# Compression of a current-summing SRAM column: comments in the margin

> **The result.** A bitline of capacitance $C_b$ is precharged to $V_{DD}$. For a time $t$, $k$ of its $N$ cells each draw $I_0(1+V/V_A)$ from it. The drop is
> $$D(k)=(V_{DD}+V_A)\left(1-e^{-ka}\right),\qquad a=\frac{I_0t}{C_bV_A}.$$
> For $Na\ll1$ the greatest deviation from the end-point line is about $Na/8$ of full scale.

**Beside "the result": what is taken for granted.** The cells are identical and switch on and off together. $C_b$ is constant, and no other current reaches the bitline. The current law holds while the bitline stays above a floor $V_{min}$, below which the read port leaves saturation. $V_A>0$ throughout, except where the limit $V_A\to0$ is named.

**Beside "a column": the model used for numbers.** The cascoded read port has $V_A=$ 20 V. The other parameters are assumed: $V_{DD}=$ 0.9 V, $V_{min}=$ 0.3 V, $N=$ 64 cells, $I_0=$ 1 µA, $C_b=$ 80 fF and $t=$ 0.5 ns. All numbers below belong to this model.

## Comments on the formula

**Beside "$I_0(1+V/V_A)$": which voltage, which current?** $V$ is the instantaneous bitline voltage, so the current falls as the bitline discharges. $I_0$ is the current extrapolated to $V=0$. The current at the start of the pulse is
$$I_p=I_0\left(1+\frac{V_{DD}}{V_A}\right).$$
The distinction matters whenever $V_A$ is varied: holding $I_0$ fixed and holding $I_p$ fixed are different experiments.

**Beside "the drop is": the missing integration.** Charge balance gives
$$C_b\frac{dV}{dt}=-kI_0\left(1+\frac{V}{V_A}\right).$$
Put $W=V+V_A$. Then $dW/dt=-\,kI_0W/(C_bV_A)$, with $W=V_{DD}+V_A$ at the start. Hence $W=(V_{DD}+V_A)e^{-ka}$ at the end of the pulse, and $D=V_{DD}-V$ is the stated formula.

**Beside "$a$": a ratio of times.** The output conductance of one cell is $g=dI/dV=I_0/V_A$. Therefore $a=gt/C_b$, the pulse length divided by the time constant of one cell's output resistance with the bitline. With $k$ cells in parallel the conductances add, which is why $k$ and $a$ enter as a product.

**In the margin: what dimensional analysis gives, and what it leaves.** The six quantities $D,V_{DD},V_A,I_0,t,C_b$ are built from three independent dimensions: voltage, current and time. Three dimensionless groups remain, besides the pure number $k$:
$$\frac{D}{V_A},\qquad \frac{V_{DD}}{V_A},\qquad \frac{I_0t}{C_bV_A}.$$
The differential equation reduces this further. The shift to $W$ absorbs the supply, so $D/(V_{DD}+V_A)$ is a function of $ka$ alone. Dividing by full scale, $D(N)$, removes the prefactor too. With $x=k/N$ and $A=Na$,
$$\frac{D(k)}{D(N)}=\frac{1-e^{-Ax}}{1-e^{-A}}.$$
One number, $A$, sets the shape of the transfer curve. In the model $A=$ 0.0200.

## Comments on the deviation

**Beside "deviation": its sign.** The end-point line joins $D(0)=0$ to $D(N)$. Measured from it in units of full scale, the deviation is
$$f(x)=\frac{1-e^{-Ax}}{1-e^{-A}}-x .$$
The curve is concave and meets the line at both ends, so $f>0$ between them. Compression of the late steps therefore appears as an excess at mid-scale: before rounding, the end-point line gives too high a cell count there.

**Beside "greatest": the maximum in closed form.** Treat $x$ as continuous. Setting $f'(x)=0$ gives $e^{-Ax_*}=(1-e^{-A})/A$, so
$$x_*=\frac1A\ln\frac{A}{1-e^{-A}},\qquad
\delta=f(x_*)=\frac1{1-e^{-A}}-\frac1A-\frac1A\ln\frac{A}{1-e^{-A}} .$$
Whole numbers $k$ sample the same curve, so their greatest deviation cannot exceed $\delta$. For even $N$ the cell count $k=N/2$ is available, and there
$$f(\tfrac12)=\tfrac12\tanh\frac A4 .$$
This is a lower bound on the greatest deviation, and $\delta$ is the upper one.

**Beside "about $Na/8$": where the eighth comes from.** To first order in $A$,
$$f(x)=\frac{A}{2}\,x(1-x)+O(A^2).$$
The parabola peaks at $x=1/2$ with height $A/8$. For the next term, use
$$\frac1{1-e^{-A}}=\frac1A+\frac12+\frac A{12}-\frac{A^3}{720}+\dots,\qquad
\ln\frac{A}{1-e^{-A}}=\frac A2-\frac{A^2}{24}+\frac{A^4}{2880}-\dots$$
Inserting both gives
$$x_*=\frac12-\frac A{24}+\dots,\qquad \delta=\frac A8-\frac{A^3}{576}+\dots$$
The peak moves towards smaller $k$ at first order. Its height has no $A^2$ term.

**Beside "$\ll1$": how small is small?** The leading relative correction to $A/8$ is $-A^2/72$. It reaches 1 percent in magnitude at $A=$ 0.849, where the closed form puts $\delta$ below $A/8$ by 0.984 %. In the model the correction term amounts to 5.56 × 10⁻⁴ %.

**In the margin: the opposite end.** For $A\gg1$,
$$\delta=1-\frac{1+\ln A}{A}+e^{-A}\left(1-\frac1A\right)+O(e^{-2A}).$$
Nearly the whole drop is then reached within a small part of the range of $x$, a few times $1/A$, and the peak sits near $x_*=\ln A/A$. The leading forms, $A/8$ and $1$, meet at $A=8$. At that crossover the closed form gives $\delta=$ 0.615: the correction $(1+\ln A)/A$ is still substantial there.

The crossover between the two leading forms is drawn here: the closed form of $\delta$ against $A$, together with $A/8$ and the limit $1$; no other parameter enters. The closed form follows $A/8$ at small $A$, passes well below the corner where the leading forms meet, and approaches $1$ only slowly beyond it.

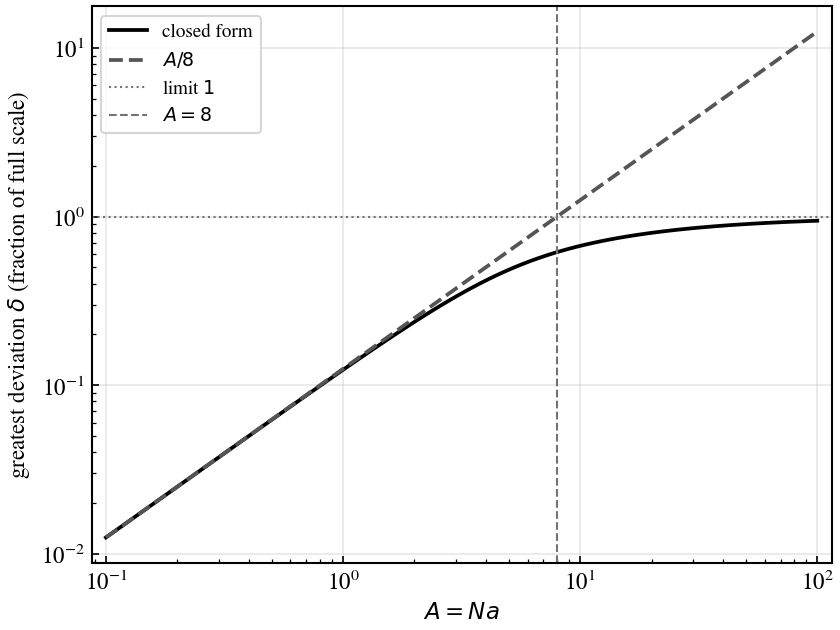

**In the margin: $\delta$ grows with $A$ throughout.** At fixed $x$ between 0 and 1,
$$\frac{\partial}{\partial A}\ln\frac{1-e^{-Ax}}{1-e^{-A}}=\frac{x}{e^{Ax}-1}-\frac1{e^A-1}.$$
Since $(e^y-1)/y=\int_0^1e^{ys}\,ds$ increases with $y$, the function $x/(e^{Ax}-1)$ decreases with $x$. The difference is thus positive. Each point of the curve rises with $A$, and so does the maximum.

## Comments on the limits

**Beside "for a time $t$": the formula predicts a drop larger than the supply.** As $t\to\infty$, $D\to V_{DD}+V_A$, because the extrapolated current vanishes at $V=-V_A$. The premise $V\ge V_{min}$ stops the pulse earlier:
$$A\le L,\qquad L=\ln\frac{V_{DD}+V_A}{V_{min}+V_A}.$$
In the model $L=$ 0.0291, and the greatest deviation available within saturation is 0.364 % of full scale. Moreover, $L<\ln(V_{DD}/V_{min})$ for every positive $V_A$. With the assumed supply and floor this bound is 1.10, below 8. Changing $V_A$ alone therefore cannot bring this column to the crossover at $A=8$ while its cells remain saturated.

**In the margin: short and long pulses.** For a short pulse,
$$D(k)=\frac{kI_pt}{C_b}\left(1-\frac{ka}{2}+\dots\right).$$
The leading term is the discharge at constant initial current. The correction is quadratic in the number of cells in the drop itself. It carries the compression. The same expansion covers small $I_0$ and large $C_b$, because these quantities enter $a$ only through $I_0t/C_b$.

**Beside "$V_A$": stiff cells, with $I_0$ held fixed.** Write $u=I_0t/C_b$ for the step of a cell with infinite output resistance. Expanding in $1/V_A$,
$$D(k)=ku\left[1+\frac{V_{DD}-ku/2}{V_A}+O(V_A^{-2})\right].$$
There are two corrections. The term in $V_{DD}$ is a gain error, common to all $k$, and the end-point line removes it. The term in $ku/2$ bends the curve and survives. While $V>0$, each cell draws more than $I_0$, so $D(k)>ku$: "compression" does not mean a drop below the ideal one. In the model the full-scale drop is 414 mV, against $Nu=$ 400 mV.

**Beside "$V_A$" again: soft cells, with $I_p$ held fixed.** Now
$$a=\frac{I_pt}{C_b(V_{DD}+V_A)} .$$
The two regimes and their first corrections are
$$A\simeq\frac{NI_pt}{C_bV_A}\left(1-\frac{V_{DD}}{V_A}\right)\ (V_A\gg V_{DD}),\qquad
A\simeq\frac{NI_pt}{C_bV_{DD}}\left(1-\frac{V_A}{V_{DD}}\right)\ (V_A\ll V_{DD}).$$
The leading forms cross at $V_A=V_{DD}$. In the limit $V_A\to0$ the current is $I_pV/V_{DD}$, and the cell is a resistor to ground. With $I_0$ fixed instead, $I_p$ would diverge in this limit.

**Beside "full scale": comparing designs at equal swing.** Let $S=D(N)$ be prescribed and put $s=S/(V_{DD}+V_A)$. Then $A=-\ln(1-s)$, and
$$\delta=\frac s8+\frac{s^2}{16}+\dots\simeq\frac{S}{8(V_{DD}+V_A)} .$$
Cell current, pulse length, capacitance and cell count have all dropped out. At a given swing and supply, $V_A$ is the remaining handle on $\delta$. The table keeps the model's swing of 414 mV and its supply, adjusts $I_0t/C_b$ accordingly, and takes assumed values of $V_A$ around the given one.

| $V_A$ (V) | $A$ | $\delta$ (%) | leading form $s/8$ (%) |
|---|---|---|---|
| 0 (resistor limit) | 0.616 | 7.66 | 5.75 |
| 0.3 | 0.423 | 5.27 | 4.31 |
| 3 | 0.112 | 1.40 | 1.33 |
| 20 | 0.0200 | 0.250 | 0.248 |
| 200 | 0.00206 | 0.0258 | 0.0257 |

The first row is the finite plateau for $V_A\ll V_{DD}$. The last rows approach the fall as $1/V_A$.

## Comments on the cell count

**Beside "of full scale": the decoder counts steps.** A mean step is $D(N)/N$, so the greatest deviation measured in steps is
$$N\delta\simeq\frac{N^2a}{8}\quad(\text{fixed }a),\qquad N\delta\simeq\frac{NS}{8(V_{DD}+V_A)}\quad(\text{fixed swing}).$$
Adding cells of unchanged step size costs quadratically. Fitting more cells into the same swing costs linearly. Both forms assume $A\ll1$.

**In the margin: half a step.** A decoder that rounds $N\,D(k)/D(N)$ to the nearest whole number recovers $k$ in this noiseless model if $N\delta<1/2$. At fixed $a$ the boundary lies at
$$N_h\simeq\frac{2}{\sqrt a},$$
which is 113 cells for the model's step size. The saturation floor sets another boundary, $N_s=L/a$, at 93.2 cells. The floor is reached first: in this column the range ends before end-point decoding can fail through compression.

**In the margin: when the order reverses.** The two boundaries coincide when $2/\sqrt a=L/a$, that is
$$a_\times=\frac{L^2}{4},\qquad N_\times=\frac4L .$$
For the model's voltages $N_\times=$ 137 cells. With a smaller $a$, compression reaches half a step before the floor is reached. A column that uses its whole saturated range thus meets the half-step criterion up to about $N_\times$ cells, whatever its current, capacitance and pulse length.

**Beside "the end-point line": another line, a sixteenth.** Raise the end-point line by $\delta/2$ of full scale. The deviations at $x=0,x_*,1$ become $-\delta/2,+\delta/2,-\delta/2$, and none is larger in magnitude. A straight line with a smaller greatest deviation would have to differ from this one by a linear function with signs $-,+,-$ at three successive points, which is impossible. The smallest attainable deviation for continuous $x$ is therefore $\delta/2\simeq Na/16$. A quoted linearity figure needs its reference line stated.

## Comments on the numbers

**Beside the setting: the pulse as specified.** The bitline ends at 0.486 V, above the assumed floor. The results are:

| Quantity | Value |
|---|---|
| $a$ | 3.13 × 10⁻⁴ |
| Mean step, $D(N)/N$ | 6.47 mV |
| Last step divided by first, $e^{-(N-1)a}$ | 0.981 |
| $Na/8$ | 0.250 % of full scale |
| $\delta$ from the closed form | 0.250 % of full scale |
| Greatest deviation as a voltage | 1.03 mV |
| Greatest deviation in mean steps | 0.160 |

**Beside the setting: how far each parameter can move.** In each row one parameter varies and the others keep their model values, with $I_0$ fixed unless it is the one varied. The third column gives the point at which full scale touches the floor. The fourth gives the formal crossover $A=8$, obtained by continuing the current law below the floor.

| Parameter | Model value | Saturation edge | $A=8$ |
|---|---|---|---|
| $N$ | 64 | 93.2 | 25600 |
| $t$ (ns) | 0.5 | 0.728 | 200 |
| $I_0$ (µA) | 1 | 1.46 | 400 |
| $C_b$ (fF) | 80 | 54.9 | 0.200 |
| $V_A$ (V) | 20 | 1.17 | 0.0500 |

For $N$, $t$ and $I_0$ the edge is an upper limit; for $C_b$ and $V_A$ it is a lower one. The $V_A$ edge solves
$$Nu=V_A\ln\frac{V_{DD}+V_A}{V_{min}+V_A}=\int_{V_{min}}^{V_{DD}}\frac{V_A\,dV}{V_A+V}.$$
The integral increases with $V_A$, so the solution is unique. In every row the floor intervenes before $A=8$, and the small-$A$ law with its cubic correction describes the saturated column at the given $V_A$.